Volume penalty of backmixing: a two-zone burner at 99 percent SF6 destruction

Premises
- Steady state. Q is the volumetric flow at burner conditions, the same at every point.
- SF6 is lost irreversibly at the rate k c per volume; k is uniform.
- Two stirred zones in series, each of volume V/2. All SF6 enters zone 1; no gas flows back from zone 2.
- The reference is a plug-flow burner with the same Q, k and inlet concentration c₀.

Conventions: τ = V/Q is the total residence time, p = c_out/c₀ the penetration, 1 − p the destruction, and L = ln(1/p). Here 0 < p < 1.

Two zones, solved
Set a = kτ/2. Inflow = outflow + loss, divided by Q:
  zone 1: c₀ = (1 + a) c₁
  zone 2: c₁ = (1 + a) c₂
Hence c₁/c₀ = 1/(1 + a) and
  p = c₂/c₀ = (1 + kτ/2)^(−2).
Solved for the residence time:
  kτ = 2 (p^(−1/2) − 1).

Plug flow
Along the burner Q dc = −k c dV. Integration from c₀ to p c₀ gives kτ_PF = L.

Penalty
At equal Q and k, volumes scale as kτ:
  R₂ = V/V_PF = 2 (p^(−1/2) − 1)/L.

Numbers
p = 0.0100. Each zone passes the fraction √p = 0.100 of what enters it.
  two zones: kτ = 18
  plug flow: kτ_PF = 4.61
  R₂ = 3.91
For volumes, take a model burner with assumed k = 20 1/s and assumed Q = 0.01 m³/s:
  plug flow: 2.30 L
  two zones: 9 L
  one zone: 49.5 L
These volumes belong to the model. The ratios contain neither k nor Q.

Where the volume goes
Total loss is k V c_mean = Q c₀ (1 − p), so at fixed p the volume varies as 1/c_mean.
  two zones: c_mean/c₀ = (√p + p)/2 = 0.0550
  plug flow: c_mean/c₀ = (1 − p)/L = 0.215
Their quotient, plug flow over two zones, is R₂ again. Mixing lowers the concentration at which the volume works.

General statement
For N equal zones the balance repeats N times, each with the factor 1/(1 + kτ/N):
  p = (1 + kτ/N)^(−N)
  R_N = N (p^(−1/N) − 1)/L.
N = 2 returns the two-zone result. Since p^(−1/N) = e^(L/N) > 1 + L/N, R_N > 1 for every finite N. As N → ∞, N (e^(L/N) − 1) → L and R_N → 1: plug flow.

At p = 0.0100:
  N | kτ | R_N
  1 | 99 | 21.5
  2 | 18 | 3.91
  4 | 8.65 | 1.88
  ∞ | 4.61 | 1

High destruction
One zone: R₁ = (1 − p)/(p L). As p → 0 this approaches 1/(p L): growth as 1/p, apart from the logarithm.
Two zones: R₂ approaches 2/(√p L), so the power of 1/p is halved.
The gain from dividing one stirred volume into two equal zones is
  R₁/R₂ = (1 + p^(−1/2))/2 = 5.50
at the stated destruction: the undivided burner needs that many times the volume of the two-zone burner.

Toward small p the volume penalty climbs steeply for one zone, less steeply for two and least for four, while all three curves approach the plug-flow line as p increases. Plotted is R_N against the penetration p for N = 1, 2 and 4, each compared with plug flow at equal Q and k; both axes are logarithmic. The vertical line marks the stated destruction, p = 0.0100.

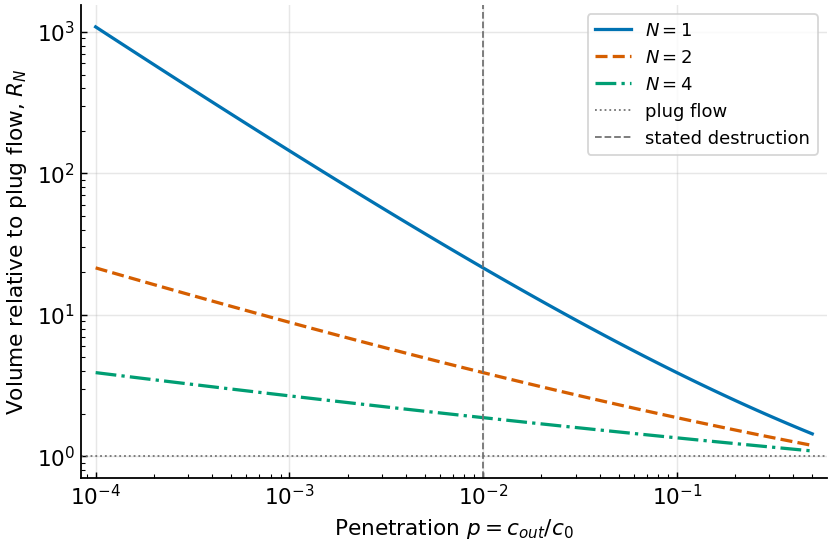

